## Question: Which diffusion parameters follow from two tracer anneals?

I have a model polycrystalline memory-oxide layer and these oxygen-tracer data, made up for an exercise and rounded. Both anneals are at 800 K with constant surface concentration. The grain size is $d=$ 150 nm, taken as exact, like the times. The ± values are independent standard uncertainties.

| Anneal | Reading | Value (nm) |
|---|---|---|
| $t_1=$ 10 s | half-depth $h_1$ of boundary concentration | 19 ± 1 |
| $t_2=$ 2 × 10⁵ s | half-depth $h_2$ inside grains, away from boundaries | 7.6 ± 0.3 |
| $t_2$ | $1/e$ length $\lambda$ of the deep, section-averaged tail | 770 ± 40 |

How do I get the grain diffusivity $D$, the boundary diffusivity $D_b$ and the product $s\delta$?

## Answer

Assign a regime to each anneal, invert, then check the assignment. Here $\delta$ is the full boundary width, $s$ the ratio of boundary to adjacent grain concentration, and $P=s\delta D_b$. I assume a semi-infinite layer of cubic grains, with one face parallel to the surface.

**Length scales.** A boundary beside grain concentration $c$ holds $s\delta c$ per area. With $c$ held fixed, it loses $4c\sqrt{Dt/\pi}$ through its two sides. The loss-to-content ratio is $2/(\sqrt\pi\,\alpha)$, with $\alpha=s\delta/(2\sqrt{Dt})$. Hence:

- **C:** $\alpha\gg1$. Leakage drops out, and $L_b=\sqrt{D_bt}$.
- **B:** $s\delta/2\ll\sqrt{Dt}\ll d$. Leakage dominates storage, but the grain fields stay separate.
- **A:** $\sqrt{Dt}\gg d$. The grain fields overlap.

For B, take Fisher's quasi-steady premise: each side leaks $c\sqrt{D/(\pi t)}$. For one boundary, $Pc''=2c\sqrt{D/(\pi t)}$, so

$$L_b=\sqrt P\left(\frac{\pi t}{4D}\right)^{1/4},\qquad \frac{L_b^2}{Dt}=\sqrt\pi\,\beta,\qquad \beta=\frac{P}{2D\sqrt{Dt}}.$$

Boundary transport outruns direct grain diffusion when $\beta\gg1$.

**Grain size.** If $L_b\ll d$ (coarse-grained), tracer stays in the boundaries that meet the surface. If $L_b\gg d$ (fine-grained), it fills the network. Of the three boundary families, two carry tracer downwards and all three leak, so $2Pc''=6c\sqrt{D/(\pi t)}$ and $\lambda^2=\tfrac23L_b^2$.

**Inversion.** Try coarse-grained C for $t_1$ and fine-grained B for $t_2$. Both half-depths belong to erfc profiles. With $\operatorname{erfc}q=\tfrac12$, $q=$ 0.477,

$$D_b=\frac{h_1^2}{4q^2t_1},\quad D=\frac{h_2^2}{4q^2t_2},\quad P=\frac32\lambda^2\sqrt{\frac{4D}{\pi t_2}},$$

$$s\delta=\frac{P}{D_b}=\frac{6q}{\sqrt\pi}\,\frac{t_1}{t_2}\,\frac{\lambda^2h_2}{h_1^2}.$$

**Errors.** To first order, the exponents multiply the relative errors:

$$\left(\frac{\sigma_{s\delta}}{s\delta}\right)^2=\left(\frac{2\sigma_\lambda}{\lambda}\right)^2+\left(\frac{\sigma_{h_2}}{h_2}\right)^2+\left(\frac{2\sigma_{h_1}}{h_1}\right)^2.$$

For $D_b$ and $D$, the relative errors are $2\sigma_{h_1}/h_1$ and $2\sigma_{h_2}/h_2$. The results are:

- $D_b=$ 3.97 × 10⁻¹⁷ m²/s, ± 11 %
- $D=$ 3.17 × 10⁻²² m²/s, ± 7.9 %
- $s\delta=$ 1.01 ± 0.15 nm

**Check.** Read "$\gg$" as a factor of at least five.

| Anneal | $\alpha$ | $\sqrt{Dt}/d$ | $L_b/d$ | Regime |
|---|---|---|---|---|
| $t_1$ | 8.94 | 3.76 × 10⁻⁴ | 0.133 | C, coarse-grained |
| $t_2$ | 0.0632 | 0.0531 | 6.29 | B, fine-grained |

At $t_2$, $\beta=$ 7900. Both assignments are self-consistent. Treating the second anneal as coarse-grained would drop the factor $3/2$ and lower $s\delta$ by one third, more than its standard uncertainty. Since $s$ and $\delta$ enter as a product, these data don't separate them.

How far do the two anneals lie from the change of regime? The plot shows the C and B expressions for $L_b$ against time at 800 K, with $D$, $D_b$ and $s\delta$ held at the values found above. The two lines cross near 2500 s; the first anneal lies well before this crossing and below the grain size, the second well after it and above the grain size.

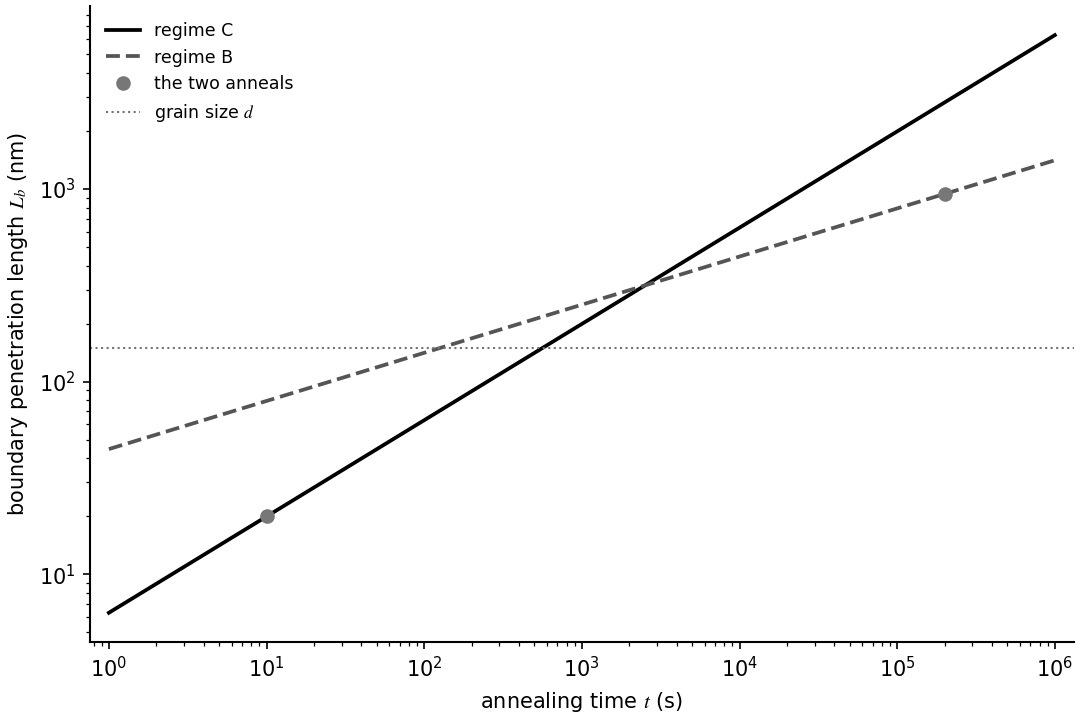

